# Back-coupling and Biedenharn–Elliott identities for point groups

## 1. Premises and notation

I derive two sum rules for the $6j$ coefficients of a point group $G$, and from them a recursion that builds the whole table from its primitive part. Latin letters label irreducible representations (irreps), $\lambda_a$ is the dimension of $a$, and $0$ is the identity irrep. The two sum rules hold under the three premises below; the recursion needs a fourth, stated in Section 7.

**P1.** $G$ is finite, and each of its complex irreps can be written with real orthogonal matrices. I fix one such set of matrices for each irrep.

**P2.** A product $a\otimes b\otimes c$ contains the identity irrep at most once. If it does, I call $(abc)$ a triad and set $\Delta(abc)=1$; otherwise $\Delta(abc)=0$.

The characters are real, so $\Delta(abc)$ is also the multiplicity of $c$ in $a\otimes b$. For each triad there is a real invariant tensor $V^{abc}_{\alpha\beta\gamma}$ of unit norm, fixed up to sign. For other triples I put $V=0$.

**P3.** There are signs $s_a=\pm1$, also written $(-1)^a$, such that the $V$ can be chosen unchanged under a cyclic permutation of the three label–index pairs and multiplied by $s_as_bs_c$ under a transposition.

For three different labels I can meet P3 by defining the permuted tensors accordingly. For $a=b$ it is a condition on the group: $s_c$ must be $+1$ if $c$ lies in the symmetric square of $a$, and $-1$ if it lies in the antisymmetric square. In particular $s_0=+1$, and I choose

$$V^{ab0}_{\alpha\beta}=\frac{\delta_{ab}\,\delta_{\alpha\beta}}{\sqrt{\lambda_a}}.\tag{1}$$

I abbreviate $V^{abc}_{\alpha\beta\gamma}$ as $[abc]$. In a product of brackets each letter carries one component index, and that index is summed when the letter occurs twice. Different letters carry different indices even when they denote the same irrep. Sums over the irreps themselves are written out. Because the representation matrices are orthogonal, such a contraction of invariant tensors is invariant in its remaining indices.

## 2. Orthogonality and completeness of the brackets

Contracting $V^{abc}$ with $V^{abc'}$ over the first two indices gives a matrix that intertwines $c$ and $c'$. By Schur's lemma it vanishes for $c\ne c'$ and is a multiple of the unit matrix for $c=c'$. In the second case its trace is the squared norm $\Delta(abc)$, so

$$\sum_{\alpha\beta}V^{abc}_{\alpha\beta\gamma}V^{abc'}_{\alpha\beta\gamma'}=\frac{\Delta(abc)}{\lambda_c}\,\delta_{cc'}\delta_{\gamma\gamma'}.\tag{2}$$

The vectors $\sqrt{\lambda_c}\,V^{abc}_{\alpha\beta\gamma}$, labelled by the allowed $c$ and by $\gamma$, are therefore orthonormal in $a\otimes b$. Their number is $\sum_c\lambda_c\Delta(abc)=\lambda_a\lambda_b$, which is the dimension of that space. They are thus complete:

$$\sum_{c,\gamma}\lambda_c\,V^{abc}_{\alpha\beta\gamma}V^{abc}_{\alpha'\beta'\gamma}=\delta_{\alpha\alpha'}\delta_{\beta\beta'}.\tag{3}$$

## 3. The W coefficient

I define the $6j$ coefficient as the full contraction

$$W(abc;def)=[abc]\,[aef]\,[bfd]\,[cde].\tag{4}$$

I read the symbol as an array with top row $abc$ and bottom row $def$. It vanishes unless all four brackets belong to triads. Each letter occurs in two brackets, and two letters share a bracket unless they stand in the same column.

**Symmetries.** Three substitutions in (4) give the symmetries I need.

- $W(bca;efd)=[bca][bfd][cde][aef]$ has the same four factors as (4), up to a cyclic permutation inside the first.
- $W(bac;edf)=[bac][bdf][afe][ced]$ has every bracket transposed. Each sign $s$ then appears twice, and their product is $+1$.
- $W(aef;dbc)=[aef][abc][ecd][fdb]$ has the factors of (4), up to cyclic permutations.

So $W$ is unchanged by any permutation of its columns and by exchanging upper and lower entries in any two columns. These operations can carry any entry to any position.

**One label equal to 0.** With $f=0$, equation (1) forces $e=a$ and $d=b$, and leaves $[abc][cba]/\sqrt{\lambda_a\lambda_b}$. One transposition and the unit norm give

$$W(abc;de0)=\delta_{ae}\delta_{bd}\,\frac{s_as_bs_c\,\Delta(abc)}{\sqrt{\lambda_a\lambda_b}}.\tag{5}$$

**Triangle rule.** The product $[aef][bfd][cde]$ has free indices in $a$, $b$ and $c$, and it is invariant. By P2 it is a multiple of $[abc]$, and it is zero if $(abc)$ is not a triad. Contracting with $[abc]$ identifies the multiple as (4):

$$[aef]\,[bfd]\,[cde]=W(abc;def)\,[abc].\tag{6}$$

## 4. Three pairings of four irreps

The four factors of $a\otimes b\otimes c\otimes d$ can be paired in three ways. Each way gives a family of invariant tensors:

$$T^{(1)}_x=[abx][cdx],\qquad T^{(2)}_p=[adp][cbp],\qquad T^{(3)}_q=[acq][dbq].\tag{7}$$

I write $\langle\,\cdot\,,\cdot\,\rangle$ for contraction over all four free indices. Applying (2) to the pair $ab$ and to the pair $cd$ gives two factors $1/\lambda_x$, and the remaining sum over the components of $x$ gives $\lambda_x$. Hence

$$\langle T^{(1)}_x,T^{(1)}_y\rangle=\delta_{xy}\,\frac{\Delta(abx)\Delta(cdx)}{\lambda_x}.\tag{8}$$

To see that the family spans the invariants, I take any invariant tensor $C$ and apply (3) to its first two indices. This writes $C$ as a sum over $x$ of $\lambda_x[abx]$ contracted with an invariant of $c\otimes d\otimes x$. By P2 that invariant is a multiple of $[cdx]$. Equation (8) fixes the coefficients:

$$C=\sum_x\lambda_x\,\langle C,T^{(1)}_x\rangle\,T^{(1)}_x.\tag{9}$$

Relabelling gives the same two statements for the other families.

Definition (4) reads $W(abx;cdp)=[abx][adp][bpc][xcd]$. Since $[bpc]=[cbp]$ and $[xcd]=[cdx]$, this is an overlap:

$$W(abx;cdp)=[abx][cdx][adp][cbp]=\langle T^{(1)}_x,T^{(2)}_p\rangle.\tag{10}$$

Putting $C=T^{(2)}_p$ in (9) gives the recoupling formula

$$[adp][cbp]=\sum_x\lambda_x\,W(abx;cdp)\,[abx][cdx].\tag{11}$$

I now contract two copies of (11), one with label $p$ and one with $p'$. On each side I use (8) for the family concerned, and obtain the orthogonality relation

$$\sum_x\lambda_x\,W(abx;cdp)\,W(abx;cdp')=\delta_{pp'}\,\frac{\Delta(adp)\Delta(cbp)}{\lambda_p}.\tag{12}$$

The factors $\Delta(abx)\Delta(cdx)$ need not be written in the sum, because $W$ already vanishes when either is zero.

## 5. Racah back-coupling

I evaluate $\langle T^{(2)}_p,T^{(3)}_q\rangle$ in two ways.

**Through the first pairing.** Exchanging $c$ and $d$ in (11) expands $T^{(3)}_q$ in the tensors $[abx][dcx]$. By P3, $[dcx]=s_cs_ds_x[cdx]$, so

$$T^{(3)}_q=s_cs_d\sum_x\lambda_x\,s_x\,W(abx;dcq)\,T^{(1)}_x.\tag{13}$$

I contract this with (11). The two expansions supply $\lambda_x^2$ and (8) supplies $1/\lambda_x$, which leaves

$$\langle T^{(2)}_p,T^{(3)}_q\rangle=s_cs_d\sum_x\lambda_x\,s_x\,W(abx;cdp)\,W(abx;dcq).$$

**Directly.** By (7) the overlap is $[adp][cbp][acq][dbq]$. Equation (10), relabelled, gives $W(acq;bdp)=[acq][bdq][adp][bcp]$. The two products differ by two transpositions, $[cbp]=s_bs_cs_p[bcp]$ and $[dbq]=s_bs_ds_q[bdq]$. The sign $s_b$ occurs twice and drops out:

$$\langle T^{(2)}_p,T^{(3)}_q\rangle=s_cs_ds_ps_q\,W(acq;bdp).\tag{14}$$

Equating the two values and multiplying by $s_cs_ds_ps_q$, I get the back-coupling identity

$$\boxed{\;\sum_x\lambda_x\,(-1)^{p+q+x}\,W(abx;cdp)\,W(abx;dcq)=W(acq;bdp)\;}\tag{15}$$

Here $(-1)^{p+q+x}$ stands for $s_ps_qs_x$. The identity says that a change between two pairings gives the same result whether it is made directly or through the remaining pairing.

## 6. The Biedenharn–Elliott identity

This time I evaluate in two ways a full contraction of six brackets with nine labels:

$$N=[pad][qde][rea]\;[pbc][qcf][rfb].$$

**First evaluation.** The triangle rule (6) applies to each group of three:

$$[pad][qde][rea]=W(pqr;ead)\,[pqr],$$

$$[pbc][qcf][rfb]=W(pqr;fbc)\,[pqr].$$

Contracting the two lines produces $[pqr][pqr]=\Delta(pqr)$, a condition that each $W$ already contains. Therefore

$$N=W(pqr;ead)\,W(pqr;fbc).\tag{16}$$

**Second evaluation, step 1.** I start with the two brackets that contain $p$. One transposition gives $[pad][pbc]=s_bs_cs_p[adp][cbp]$, and (11) recouples this product:

$$N=s_bs_cs_p\sum_x\lambda_x\,W(abx;cdp)\;[abx]\,[cdx][qde][qcf]\,[rea][rfb].$$

**Step 2.** The brackets $[cdx][qde][qcf]$ form a triangle with summed letters $c,d,q$ and free letters $e,f,x$. The rule (6) for it reads

$$[edq][fqc][xcd]=W(efx;cdq)\,[efx].$$

The brackets $[qcf]$ and $[cdx]$ are cyclic permutations of $[fqc]$ and $[xcd]$, while $[qde]=s_ds_es_q[edq]$. Exchanging upper and lower entries in the first two columns of $W$ then gives

$$[cdx][qde][qcf]=s_ds_es_q\,W(cdx;efq)\,[efx].$$

**Step 3.** Four brackets remain, $[efx][abx][rea][rfb]$. I compare them with

$$W(efx;bar)=[efx][ear][frb][xba].$$

Here $[rea]=[ear]$, $[rfb]=s_bs_fs_r[frb]$ and $[abx]=s_as_bs_x[xba]$. The sign $s_b$ cancels, so

$$[efx][abx][rea][rfb]=s_as_fs_rs_x\,W(efx;bar).$$

**Collecting the signs.** The three steps supply $s_bs_cs_p$, $s_ds_es_q$ and $s_as_fs_rs_x$. Each of the ten labels appears once, and the total sign is

$$\sigma=(-1)^{a+b+c+d+e+f+p+q+r+x}.$$

Comparison with (16) gives the Biedenharn–Elliott identity

$$\boxed{\;\sum_x\lambda_x\,\sigma\,W(abx;cdp)\,W(cdx;efq)\,W(efx;bar)=W(pqr;ead)\,W(pqr;fbc)\;}\tag{17}$$

## 7. Recursion from primitive coefficients

For this section I add a premise: there is an irrep $\kappa$ such that every irrep occurs in some tensor power of $\kappa$. The rank of an irrep is the lowest such power, with rank zero for the identity irrep. I call a $W$ primitive if at least one of its labels is $\kappa$.

To isolate one factor on the right of (17), I use orthogonality. The symmetries give $W(pqr;fbc)=W(qcf;brp)$, so (12) becomes

$$\sum_f\lambda_f\,W(pqr;fbc)^2=\frac{\Delta(pqr)\Delta(pbc)}{\lambda_p}.$$

I choose $b$ and $c$ so that $(pbc)$ is a triad, multiply (17) by $\lambda_p\lambda_fW(pqr;fbc)$, and sum over $f$:

$$W(pqr;ead)=\lambda_p\sum_{f,x}\lambda_f\lambda_x\,\sigma\,W(abx;cdp)\,W(cdx;efq)\,W(efx;bar)\,W(pqr;fbc).\tag{18}$$

If $(pqr)$ is not a triad, both sides vanish.

Now I argue by induction on the lowest rank $m$ among the six labels of a coefficient. For $m=0$ the value is (5), and for $m=1$ the coefficient is primitive. For $m\ge2$ I move a label of rank $m$ to the position $p$. Since $p$ occurs in $\kappa^{\otimes(m-1)}\otimes\kappa$, it occurs in $c\otimes\kappa$ for some $c$ of rank below $m$.

I take this $c$ and $b=\kappa$ in (18). The first, third and fourth factors contain $b$ and are primitive. The second contains $c$, so its lowest rank is below $m$. By induction, (5) and the primitive coefficients determine every $W$ of the group.

## 8. The table of D3

**Checking the premises.** I put the threefold axis along direction 3 and a twofold axis along direction 1. The irreps $A_1$, $A_2$ and $E$ are real, with dimensions 1, 1 and 2, and $E$ acts on the in-plane coordinates $(\xi_1,\xi_2)$. The products are

$$A_2\otimes A_2=A_1,\qquad A_2\otimes E=E,\qquad E\otimes E=A_1\oplus A_2\oplus E.$$

So P1 and P2 hold. Besides (1), I need two tensors, with nonzero components

$$V^{EEA_2}_{12}=-V^{EEA_2}_{21}=\frac1{\sqrt2},$$

$$V^{EEE}_{111}=-V^{EEE}_{122}=-V^{EEE}_{212}=-V^{EEE}_{221}=\frac12.$$

The first is invariant because an antisymmetric pair of in-plane indices transforms with the determinant, which is the character of $A_2$. The second is proportional to the symmetric tensor of $\mathrm{Re}\,(\xi_1+i\xi_2)^3$, a cubic unchanged by a rotation through $2\pi/3$ and by $\xi_2\to-\xi_2$. Their permutation symmetries satisfy P3 with $s_{A_1}=s_E=+1$ and $s_{A_2}=-1$.

**The unknowns.** Every coefficient containing $A_1$ follows from (5). In a coefficient without $A_1$, two labels $A_2$ cannot share a triad, so they must stand in the same column. Up to symmetry this leaves three coefficients, all primitive for $\kappa=E$:

$$t=W(EEE;EEE),\qquad u=W(EEA_2;EEE),\qquad w=W(EEA_2;EEA_2).$$

They belong to the symmetric matrix $M_{xp}=W(EEx;EEp)$, whose first column is $M_{xA_1}=s_x/2$ by (5). For $p\ne A_1$, orthogonality (12) with $p'=A_1$ and back-coupling (15) with $q=A_1$ give

$$\sum_x\lambda_xs_xM_{xp}=0,\qquad\sum_x\lambda_xM_{xp}=1.$$

For $p=A_2$ these read $-\tfrac12-w+2u=0$ and $-\tfrac12+w+2u=1$, so $u=w=\tfrac12$. For $p=E$ they read $\tfrac12-u+2t=0$ and $\tfrac12+u+2t=1$, so $t=0$, with the same $u$. In the order $A_1,A_2,E$,

$$M=\begin{pmatrix}\tfrac12&-\tfrac12&\tfrac12\\-\tfrac12&\tfrac12&\tfrac12\\\tfrac12&\tfrac12&0\end{pmatrix}.\tag{19}$$

Thus $W(EEE;EEE)$ vanishes although its four triads are allowed. Running through the triads in (5) supplies the five remaining entries, up to symmetry:

| Coefficient | Value |
|---|---|
| $W(A_1A_1A_1;A_1A_1A_1)$ | $1$ |
| $W(A_1A_2A_2;A_2A_1A_1)$ | $1$ |
| $W(A_2A_2A_1;A_2A_2A_1)$ | $1$ |
| $W(A_1EE;EA_1A_1)$ | $1/\sqrt2$ |
| $W(A_2EE;EA_2A_1)$ | $-1/\sqrt2$ |

I did not use (17) to find the table, so it provides a check. With $p=A_2$ and the other eight fixed labels equal to $E$, the sign is $\sigma=-s_x$. The left side is $\tfrac18+wu^2-2ut^2=\tfrac14$, and the right side is $u^2=\tfrac14$.

## 9. Numerical illustration: corundum

The compiled data list corundum, Al₂O₃, under space group No. 167. This group, $R\bar3c$, has point group $D_{3d}$ and contains positions of site symmetry $D_3$. By Neumann's principle the stiffness tensor is invariant under the rotations of such a site. Its in-plane part $C_{ijkl}$, with all indices 1 or 2, is then an invariant of $E\otimes E\otimes E\otimes E$, and I can recouple it with (19).

I identify $i,j,k,l$ with the components of $a,b,c,d$ and define the amplitudes $K^{(n)}_x=\langle C,T^{(n)}_x\rangle$. The symmetry $C_{ijkl}=C_{jikl}$ makes $K^{(1)}_{A_2}=0$. In Voigt notation the expansion (9) gives

$$C_{11}=C_{1111}=\tfrac12\big(K^{(1)}_{A_1}+K^{(1)}_E\big),\qquad C_{12}=C_{1122}=\tfrac12\big(K^{(1)}_{A_1}-K^{(1)}_E\big),$$

and $C_{66}=C_{1212}=\tfrac12K^{(1)}_E$. Hence $K^{(1)}_{A_1}=C_{11}+C_{12}$ and $K^{(1)}_E=C_{11}-C_{12}$.

By (11), the amplitudes in the second pairing are $K^{(2)}_p=\sum_x\lambda_xM_{xp}K^{(1)}_x$, that is

$$K^{(2)}_{A_1}=\tfrac12(3C_{11}-C_{12}),\qquad K^{(2)}_{A_2}=\tfrac12(C_{11}-3C_{12}),\qquad K^{(2)}_E=\tfrac12(C_{11}+C_{12}).$$

I can reach the third pairing directly with (13), or from the second pairing with (14):

$$K^{(3)}_q=\sum_x\lambda_xs_xM_{xq}K^{(1)}_x,\qquad K^{(3)}_q=\sum_p\lambda_ps_ps_qM_{qp}K^{(2)}_p.$$

Back-coupling (15) makes the two routes equal. Since $K^{(1)}_{A_2}=0$, the direct route also shows that $K^{(3)}_q=K^{(2)}_q$.

I use the compiled values $C_{11}$ = 497.4 GPa (Liu 2023) and $C_{12}$ = 162.8 GPa (Oses 2018). Neither has a stated temperature, and I treat them as components of one tensor. The amplitudes in GPa are:

| Irrep | $K^{(1)}$ | $K^{(2)}$ | $K^{(3)}$, direct | $K^{(3)}$, through the second pairing |
|---|---|---|---|---|
| $A_1$ | 660.2 | 664.7 | 664.7 | 664.7 |
| $A_2$ | 0 | 4.5 | 4.5 | 4.5 |
| $E$ | 334.6 | 330.1 | 330.1 | 330.1 |

The $A_2$ amplitude, zero in the first pairing, equals $C_{1212}-C_{1122}=C_{66}-C_{12}$ in the other two. It would vanish for a tensor symmetric in all four indices. For these inputs $C_{66}$ = 167.3 GPa, and the recoupled $A_2$ amplitude is 4.5 GPa.

How close does corundum come to an in-plane tensor that is symmetric in all four indices? The plot shows the recoupled amplitude $K^{(2)}_{A_2}=\tfrac12(C_{11}-3C_{12})$ against $C_{12}$, with $C_{11}$ held at 497.4 GPa. It falls linearly and meets the zero of the first pairing only at $C_{12}=C_{11}/3$ = 165.8 GPa, just above the compiled value of 162.8 GPa marked by the vertical line.

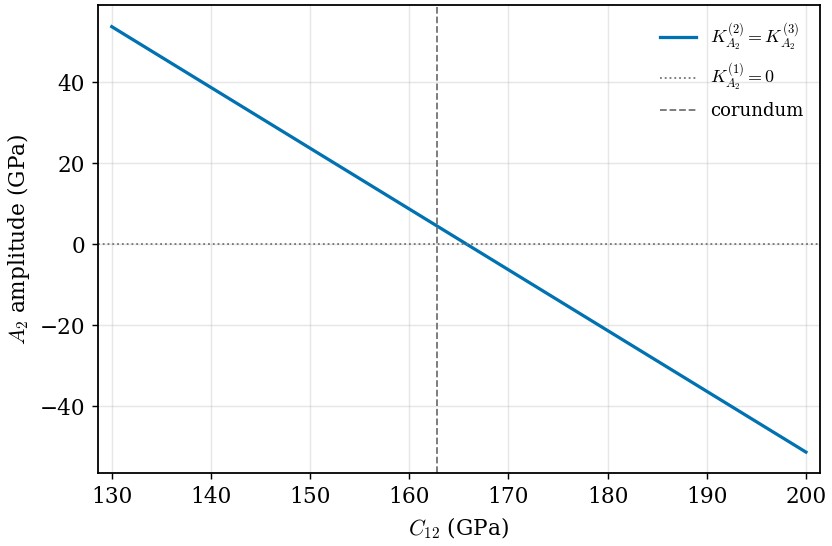

